# Ion masses from the slope of the missed depth

Three ions enter silicon at 100 keV, and each calculation ends when the ion's energy has fallen to a cutoff $E_{\rm stop}$. The depth missed by stopping early, divided by the path missed, is the mean cosine between the ion's late motion and its original direction. Its slope in panel (b) reveals the ion's mass $M_1$. In first-order theory, which treats every deflection as soft, a collision costing a small fraction $T/E$ of the energy lowers the mean cosine by the fraction $\mu T/2E$, where $\mu=M_{\rm Si}/M_1$. Where nuclear collisions take most of the energy, the cosine therefore falls roughly as $E^{\mu/2}$, and the log–log slope is about $\mu/2$.

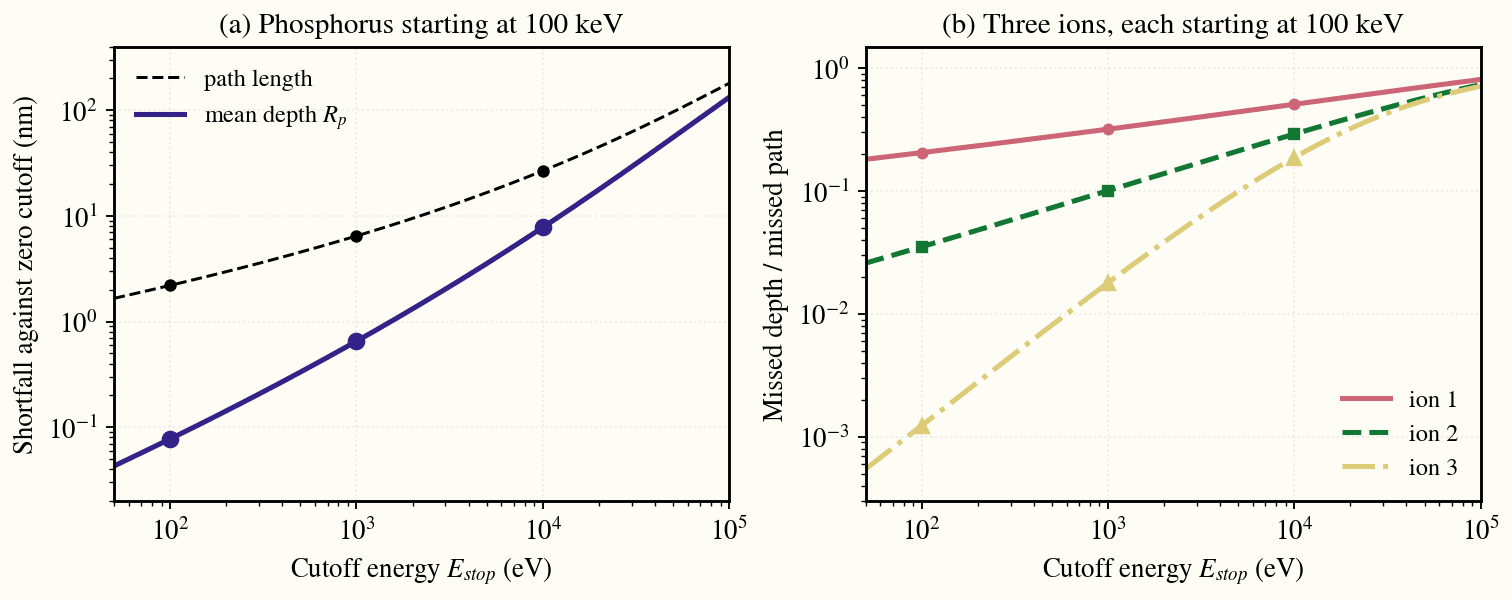

**Figure 1.** Effect of the cutoff energy in a first-order range calculation for random silicon. (a) Path length and mean depth missed by phosphorus, relative to zero cutoff. (b) Missed depth divided by missed path for three ions. Markers show cutoffs of 0.1, 1 and 10 keV.

Phosphorus tests the rule. Dividing the two marked values at 1 keV in panel (a) singles out its curve in panel (b), and the slope between that curve's first two markers returns a mass close to the known 31 u. Over the same decade, the yellow curve climbs by a factor of about 15. Its slope is $\log_{10}15\approx1.18$, so $\mu\approx2.4$ and $M_1\approx28.1/2.4\approx12$ u. The salmon curve, read in the same way, gives roughly 75 u. If the candidates are the common dopants boron (11 u), phosphorus and arsenic (75 u), all three ions are identified. Without that list, the yellow slope could not separate boron from carbon: electronic drag takes energy without turning the ion, which flattens the curve and makes the ion seem heavier.